\section*{Umbrella canting of the $q=0$ kagome state}

A kagome antiferromagnet with Dzyaloshinskii--Moriya (DM) exchange has two kinds of $q=0$, $120^\circ$ order, which differ in the sense in which the spins turn around a triangle. The out-of-plane DM component $D_z$ separates them in energy. The in-plane component $D_p$ exerts a torque that lifts the spins out of the plane in one of them and cancels on every site in the other. This page derives the tilt angle $\eta$ of the resulting umbrella,
\begin{equation}
\tan 2\eta=\frac{2D_p}{\sqrt3\,J+|D_z|},
\label{eq:result}
\end{equation}
proves that the umbrella is the ground state for the favourable sign of $D_z$, and finds the condition under which the coplanar state is the ground state for the other sign.

\section*{1. Model and conventions}

The spins are classical vectors $\mathbf S_i=S\,\mathbf s_i$ with $|\mathbf s_i|=1$ on the sites of a kagome lattice in the $xy$ plane. The Hamiltonian contains nearest-neighbour bonds, each counted once:
\begin{equation}
H=\sum_{(i,j)}\left[J\,\mathbf S_i\cdot\mathbf S_j+\mathbf D_{ij}\cdot(\mathbf S_i\times\mathbf S_j)\right],\qquad J>0 .
\label{eq:H}
\end{equation}
There is no applied field, no single-ion term and no symmetric exchange anisotropy.

Since $\mathbf S_i\times\mathbf S_j$ changes sign when the two sites are exchanged, the sign of $\mathbf D_{ij}$ has a meaning once the order of the sites is fixed. The three sublattices are numbered 1, 2, 3 counterclockwise around an up triangle, and the bonds are taken in the order $(1,2)$, $(2,3)$, $(3,1)$. Seen from the centre of the up triangle, site $i$ lies in the direction
\begin{equation}
\mathbf r_i=(\cos\varphi_i,\sin\varphi_i,0),\qquad \varphi_1=0,\quad \varphi_2=\frac{2\pi}{3},\quad \varphi_3=\frac{4\pi}{3}.
\end{equation}

Three symmetries are assumed, and they fix the pattern of DM vectors.
\begin{itemize}
\item A mirror plane cuts each bond perpendicularly at its midpoint. By Moriya's rules $\mathbf D_{ij}$ then lies in that plane, so it has no component along the bond.
\item A threefold axis passes through the centre of each triangle. The three cyclic bonds then have the same two components.
\item Each site is a centre of inversion. Inversion about site 1 carries the up triangle into the down triangle that shares this site, and it leaves spin directions unchanged because spins are axial vectors. The bond between two given sublattices thus has the same $\mathbf D_{ij}$ in both triangles.
\end{itemize}
The DM vectors are therefore
\begin{equation}
\mathbf D_{ij}=D_z\hat{\mathbf z}+D_p\,\mathbf n_{ij},\qquad \mathbf n_{ij}=\mathbf r_i+\mathbf r_j .
\label{eq:D}
\end{equation}
The vector $\mathbf n_{ij}$ has unit length, because $\mathbf r_i\cdot\mathbf r_j=-1/2$. It points from the centre of the up triangle to the midpoint of the bond, and its azimuth is $\varphi_i+\pi/3$.

Every bond belongs to one triangle, so $H$ is a sum of triangle energies. By the third symmetry the up and down triangles have the same energy function of their three sublattice spins. In a $q=0$ state each sublattice has one spin direction throughout the lattice, so all triangles have the same energy $E$. It is enough to study one triangle.

\section*{2. Two chiralities and the role of $D_z$}

Split each spin into an in-plane and an out-of-plane part, $\mathbf s_i=\mathbf u_i+c_i\hat{\mathbf z}$. The cross product becomes
\begin{equation}
\mathbf s_i\times\mathbf s_j=\mathbf u_i\times\mathbf u_j+c_i\,\hat{\mathbf z}\times\mathbf u_j-c_j\,\hat{\mathbf z}\times\mathbf u_i .
\label{eq:cross}
\end{equation}
The first term is along $z$ and couples to $D_z$. The other two lie in the plane and couple to $D_p$. In a coplanar state all $c_i$ vanish, and $D_p$ drops out of the energy.

The coplanar $120^\circ$ states have spin azimuths
\begin{equation}
\theta_i=\psi+\kappa\varphi_i,\qquad \kappa=\pm1 ,
\label{eq:theta}
\end{equation}
where $\kappa$ is the chirality. For $\kappa=+1$ the spins turn in the same sense as the site positions, and each spin makes the same angle $\psi$ with its own $\mathbf r_i$. For $\kappa=-1$ they turn in the opposite sense. On each cyclic bond $\mathbf u_i\cdot\mathbf u_j=-1/2$ and $\hat{\mathbf z}\cdot(\mathbf u_i\times\mathbf u_j)=\sin(2\pi\kappa/3)=\kappa\sqrt3/2$. Summing three bonds gives
\begin{equation}
E_{\rm coplanar}=\frac{3S^2}{2}\left(-J+\kappa\sqrt3\,D_z\right).
\label{eq:coplanar}
\end{equation}
With the present bond order, $D_z<0$ favours $\kappa=+1$ and $D_z>0$ favours $\kappa=-1$. Reversing the bond order would reverse the signs of both $D_z$ and $D_p$ without changing the physical state.

\section*{3. The torque from $D_p$}

Start from a coplanar state and tilt spin $i$ by a small angle $\eta_i$, so that $c_i=\sin\eta_i$. The derivative of $E$ with respect to $\eta_i$ at zero tilt is minus the torque that lifts the spin. Exchange contributes $c_ic_j$, which is of second order, and the in-plane lengths change by $\cos\eta_i$, which is also of second order. The first-order term comes from $D_p$ alone.

Let $k,i,j$ be in cyclic order. According to \eqref{eq:cross}, $c_i$ appears in bond $(i,j)$ with $+\hat{\mathbf z}\times\mathbf u_j$ and in bond $(k,i)$ with $-\hat{\mathbf z}\times\mathbf u_k$. Hence
\begin{equation}
\left.\frac{\partial E}{\partial\eta_i}\right|_0=S^2g_i,\qquad
g_i=D_p\left[\mathbf n_{ij}\cdot(\hat{\mathbf z}\times\mathbf u_j)-\mathbf n_{ki}\cdot(\hat{\mathbf z}\times\mathbf u_k)\right].
\end{equation}
For a unit vector $\mathbf n$ of azimuth $\nu$ and a unit vector $\mathbf u$ of azimuth $\theta$, the product $\mathbf n\cdot(\hat{\mathbf z}\times\mathbf u)$ equals $\sin(\nu-\theta)$. The azimuths needed are $\varphi_i+\pi/3$ for $\mathbf n_{ij}$, $\varphi_i-\pi/3$ for $\mathbf n_{ki}$, and $\theta_i\pm2\pi\kappa/3$ for $\mathbf u_j$ and $\mathbf u_k$ respectively. With $\delta_i=\theta_i-\varphi_i$,
\begin{equation}
g_i=D_p\left[\sin\left(\frac{\pi}{3}-\delta_i-\frac{2\pi\kappa}{3}\right)-\sin\left(-\frac{\pi}{3}-\delta_i+\frac{2\pi\kappa}{3}\right)\right].
\label{eq:g}
\end{equation}

\textbf{Chirality $\kappa=+1$.} Here $\delta_i=\psi$ on all sites, and the bracket is $\sin(-\pi/3-\psi)-\sin(\pi/3-\psi)=-\sqrt3\cos\psi$. Thus
\begin{equation}
g_1=g_2=g_3=-\sqrt3\,D_p\cos\psi .
\label{eq:gplus}
\end{equation}
All three spins are pushed to the same side of the plane. The push is largest when the in-plane spin parts are radial, $\psi=0$ or $\pi$.

\textbf{Chirality $\kappa=-1$.} The bracket is $\sin(\pi-\delta_i)-\sin(-\pi-\delta_i)=\sin\delta_i-\sin\delta_i=0$. The contributions of the two neighbours cancel on each site, for every $\psi$:
\begin{equation}
g_1=g_2=g_3=0 .
\label{eq:gminus}
\end{equation}

\section*{4. Energy of a uniform tilt}

Now let all three spins have the same finite tilt $\eta$, with $-\pi/2<\eta<\pi/2$. The in-plane parts keep the azimuths \eqref{eq:theta} and have length $\cos\eta$, while $c_i=\sin\eta$. Exchange gives $-\frac12\cos^2\eta+\sin^2\eta$ per bond. The $D_z$ term is multiplied by $\cos^2\eta$. Each $D_p$ term contains one in-plane factor and one out-of-plane factor, so it sums to $\sin\eta\cos\eta\,(g_1+g_2+g_3)$.

For $\kappa=-1$ the last sum vanishes and
\begin{equation}
\frac{E}{3S^2}=-\frac{J+\sqrt3D_z}{2}\cos^2\eta+J\sin^2\eta
=-\frac{J+\sqrt3D_z}{2}+\frac{3J+\sqrt3D_z}{2}\sin^2\eta .
\label{eq:Eminus}
\end{equation}
For $D_z>0$, the sign that favours this chirality, the coefficient of $\sin^2\eta$ is positive. The minimum is at $\eta=0$, and no uniform umbrella forms.

For $\kappa=+1$ and $D_z=-|D_z|$, insertion of \eqref{eq:gplus} gives
\begin{equation}
\frac{E}{3S^2}=-\frac{J+\sqrt3|D_z|}{2}\cos^2\eta+J\sin^2\eta-\sqrt3\,D_p\cos\psi\,\sin\eta\cos\eta .
\label{eq:Eplus}
\end{equation}
At fixed $\eta$ the last term is lowest when $\cos\psi=\pm1$, with the sign that makes $D_p\cos\psi\sin\eta$ positive. The two choices are related by reversal of all spins, which takes $\psi$ to $\psi+\pi$ and $\eta$ to $-\eta$ and leaves $H$ unchanged. We take $\psi=0$, so that $\eta$ has the sign of $D_p$.

\section*{5. The canting angle}

With $\cos^2\eta=(1+\cos2\eta)/2$, $\sin^2\eta=(1-\cos2\eta)/2$ and $\sin\eta\cos\eta=\frac12\sin2\eta$, equation \eqref{eq:Eplus} at $\psi=0$ becomes
\begin{equation}
\frac{E}{3S^2}=\frac{J-\sqrt3|D_z|}{4}-\left[A\cos2\eta+B\sin2\eta\right],
\end{equation}
\begin{equation}
A=\frac{3J+\sqrt3|D_z|}{4},\qquad B=\frac{\sqrt3}{2}D_p .
\end{equation}
The bracket is the scalar product of $(A,B)$ with the unit vector $(\cos2\eta,\sin2\eta)$. It is largest when the two are parallel, which requires $\cos2\eta>0$ and
\begin{equation}
\tan2\eta=\frac{B}{A}=\frac{2\sqrt3\,D_p}{3J+\sqrt3|D_z|}=\frac{2D_p}{\sqrt3J+|D_z|}.
\end{equation}
This is \eqref{eq:result}. The condition $\cos2\eta>0$ selects the branch $|\eta|<\pi/4$.

At the minimum the bracket equals $\sqrt{A^2+B^2}$, whereas in the coplanar state it equals $A$. Canting lowers the energy per triangle by
\begin{equation}
\Delta E=3S^2\left(\sqrt{A^2+B^2}-A\right).
\label{eq:gain}
\end{equation}
The spin components along $z$ are equal on all sites, so they add up to a net moment. With an isotropic $g$ factor its magnitude per site is
\begin{equation}
m=g\mu_B S\,|\sin\eta| .
\label{eq:m}
\end{equation}

To first order in $D_p$ the angle is $\eta=D_p/(\sqrt3J+|D_z|)$. The moment is then linear in $D_p$, while $\Delta E$ is of order $D_p^2$. Both $J$ and $|D_z|$ stand in the denominator because each of them makes it costly to reduce the in-plane spin components.

\section*{6. Is the umbrella the ground state?}

So far the three tilts were taken to be equal. A lower bound on the energy of three arbitrary unit vectors removes this restriction.

Use local axes $\mathbf r_i$, $\mathbf t_i=\hat{\mathbf z}\times\mathbf r_i$ and $\hat{\mathbf z}$, and collect the components of $\mathbf s_i$ along them in a column $s_i$. By the threefold symmetry each cyclic bond has energy $S^2s_i^{T}Bs_j$ with one matrix,
\begin{equation}
\mathsf B=\frac12\begin{pmatrix}
-J+\sqrt3D_z & -\sqrt3J-D_z & -\sqrt3D_p\\
\sqrt3J+D_z & -J+\sqrt3D_z & D_p\\
-\sqrt3D_p & -D_p & 2J
\end{pmatrix},
\end{equation}
written $\mathsf B$ from here on to distinguish it from the number $B$ above. Expand $s_i=\sum_m e^{\mathrm i m\varphi_i}v_m$ with $m=0,\pm1$. Then
\begin{equation}
E=\frac{3S^2}{2}\sum_m v_m^\dagger \mathsf M_m v_m,\qquad
\mathsf M_m=e^{2\pi\mathrm i m/3}\mathsf B+e^{-2\pi\mathrm i m/3}\mathsf B^{T},
\end{equation}
and the three unit lengths imply $\sum_m|v_m|^2=1$. Therefore $E\ge\frac32S^2\lambda_{\min}$, where $\lambda_{\min}$ is the lowest eigenvalue of the three matrices. A state of unit vectors that reaches this bound is a ground state of the triangle.

For $m=0$,
\begin{equation}
\mathsf M_0=\begin{pmatrix}
-J+\sqrt3D_z&0&-\sqrt3D_p\\
0&-J+\sqrt3D_z&0\\
-\sqrt3D_p&0&2J
\end{pmatrix}.
\end{equation}
The radial and $z$ components mix, and the lower eigenvalue of their block is
\begin{equation}
\lambda_U=\frac{J+\sqrt3D_z}{2}-\sqrt{\left(\frac{3J-\sqrt3D_z}{2}\right)^2+3D_p^2}.
\end{equation}
It does not exceed the diagonal element $-J+\sqrt3D_z$, which is also the eigenvalue of the tangential component.

For $m=1$,
\begin{equation}
\mathsf M_1=\frac12\begin{pmatrix}
J-\sqrt3D_z&-\mathrm i(3J+\sqrt3D_z)&\sqrt3D_p\\
\mathrm i(3J+\sqrt3D_z)&J-\sqrt3D_z&\mathrm i\sqrt3D_p\\
\sqrt3D_p&-\mathrm i\sqrt3D_p&-2J
\end{pmatrix}.
\end{equation}
The vector $(1,-\mathrm i,0)/\sqrt2$ is an eigenvector with eigenvalue $\lambda_-=-J-\sqrt3D_z$, free of $D_p$. The vectors $(1,\mathrm i,0)/\sqrt2$ and $(0,0,1)$ form a block with diagonal elements $2J$ and $-J$ and off-diagonal element $\sqrt{3/2}\,D_p$. Its lower eigenvalue is
\begin{equation}
\lambda_X=\frac J2-\sqrt{\left(\frac{3J}{2}\right)^2+\frac{3D_p^2}{2}} .
\end{equation}
The matrix $\mathsf M_{-1}$ is the complex conjugate of $\mathsf M_1$ and has the same eigenvalues.

\textbf{Case $D_z<0$, $D_p\neq0$.} First, $\lambda_U<-J-\sqrt3|D_z|<-J+\sqrt3|D_z|=\lambda_-$. Second, $\lambda_U<\lambda_X$, because $\lambda_U$ has the smaller first term and subtracts the larger root. So $\lambda_U$ is the lowest eigenvalue, and it is not degenerate. Its eigenvector has the same local components $(\cos\eta,0,\sin\eta)$ on all three sites, up to a common sign. This is the umbrella of section 5, with unit spins, and it reaches the bound.

The result extends to the whole lattice. Each triangle has two minimum states, the umbrella and its reverse. Neighbouring triangles share a spin, which decides between the two. The connected lattice therefore has two ground states, both with $q=0$.

\textbf{Case $D_z>0$.} The coplanar state with $\kappa=-1$ has energy $\frac32S^2\lambda_-$ by \eqref{eq:coplanar}. It is a ground state when $\lambda_-$ lies below $\lambda_X$ and $\lambda_U$, that is, when
\begin{equation}
\sqrt{\frac{9J^2}{4}+\frac{3D_p^2}{2}}<\frac{3J}{2}+\sqrt3D_z
\quad\text{and}\quad
\sqrt{\left(\frac{3J-\sqrt3D_z}{2}\right)^2+3D_p^2}<\frac{3(J+\sqrt3D_z)}{2}.
\end{equation}
Squaring either inequality, whose sides are positive, leads to the same condition:
\begin{equation}
D_p^2<2D_z\left(\sqrt3J+D_z\right).
\label{eq:threshold}
\end{equation}
Within this range the ground state is coplanar. If $D_p^2$ exceeds the right-hand side, $\lambda_U<\lambda_-$ and the umbrella has the lower energy even though $D_z$ is positive. The sign of $D_z$ thus selects $\kappa=-1$ under condition \eqref{eq:threshold}, whereas for $D_z<0$ the choice of $\kappa=+1$ needs no such condition.

$D_z/J$ is varied over positive values in the figure, and the curve gives the value of $|D_p|/J$ at which condition \eqref{eq:threshold} becomes an equality. Below the curve the ground state is coplanar with $\kappa=-1$, and above it the umbrella has a lower energy than this coplanar state. The curve rises steeply from the origin, so even a small positive $D_z$ keeps the spins coplanar against a considerably larger $|D_p|$.

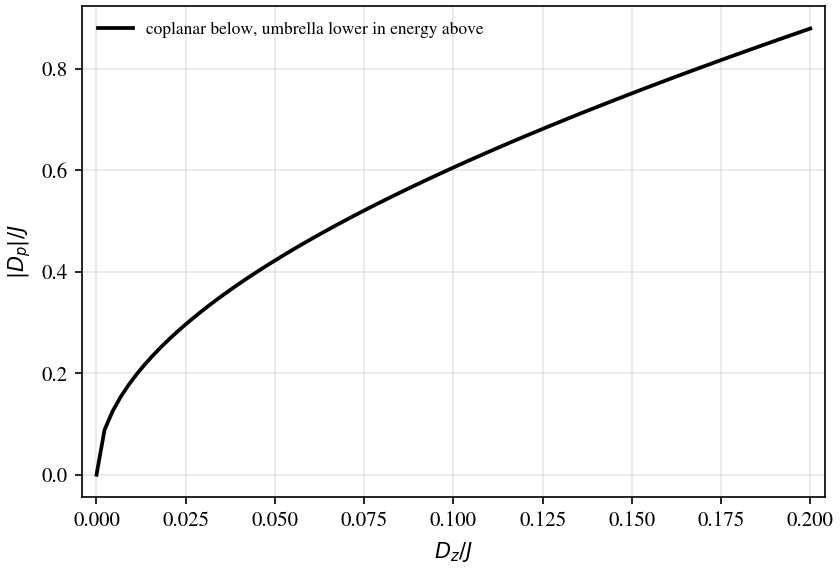

\section*{7. Numerical illustration: a vesignieite-type model layer}

Consider a model kagome layer for vesignieite, BaCu$_3$V$_2$O$_8$(OH)$_2$, with one classical spin for each Cu atom and the symmetries of section 1. All its parameters are assumed: $S=0.5$, $g=2$, $J=5$ meV, $|D_z|=0.4$ meV and $D_p=0.5$ meV. The results belong to this model.

For $D_z<0$ the ground state is the umbrella. Equation \eqref{eq:result} gives
\begin{equation}
\tan2\eta=0.110,\qquad \eta=3.15^\circ .
\end{equation}
Equation \eqref{eq:m} gives a net moment of $0.0549\,\mu_B$ per Cu site, or $0.165\,\mu_B$ per triangle of three sublattices, normal to the layer. By \eqref{eq:gain} the canting lowers the energy by $0.0179$ meV per triangle.

Reverse the sign of $D_z$ and keep all other values. Condition \eqref{eq:threshold} then requires $|D_p|$ to be below $2.69$ meV, which the assumed $D_p$ satisfies. The ground state is the coplanar state with $\kappa=-1$, and its net moment is zero.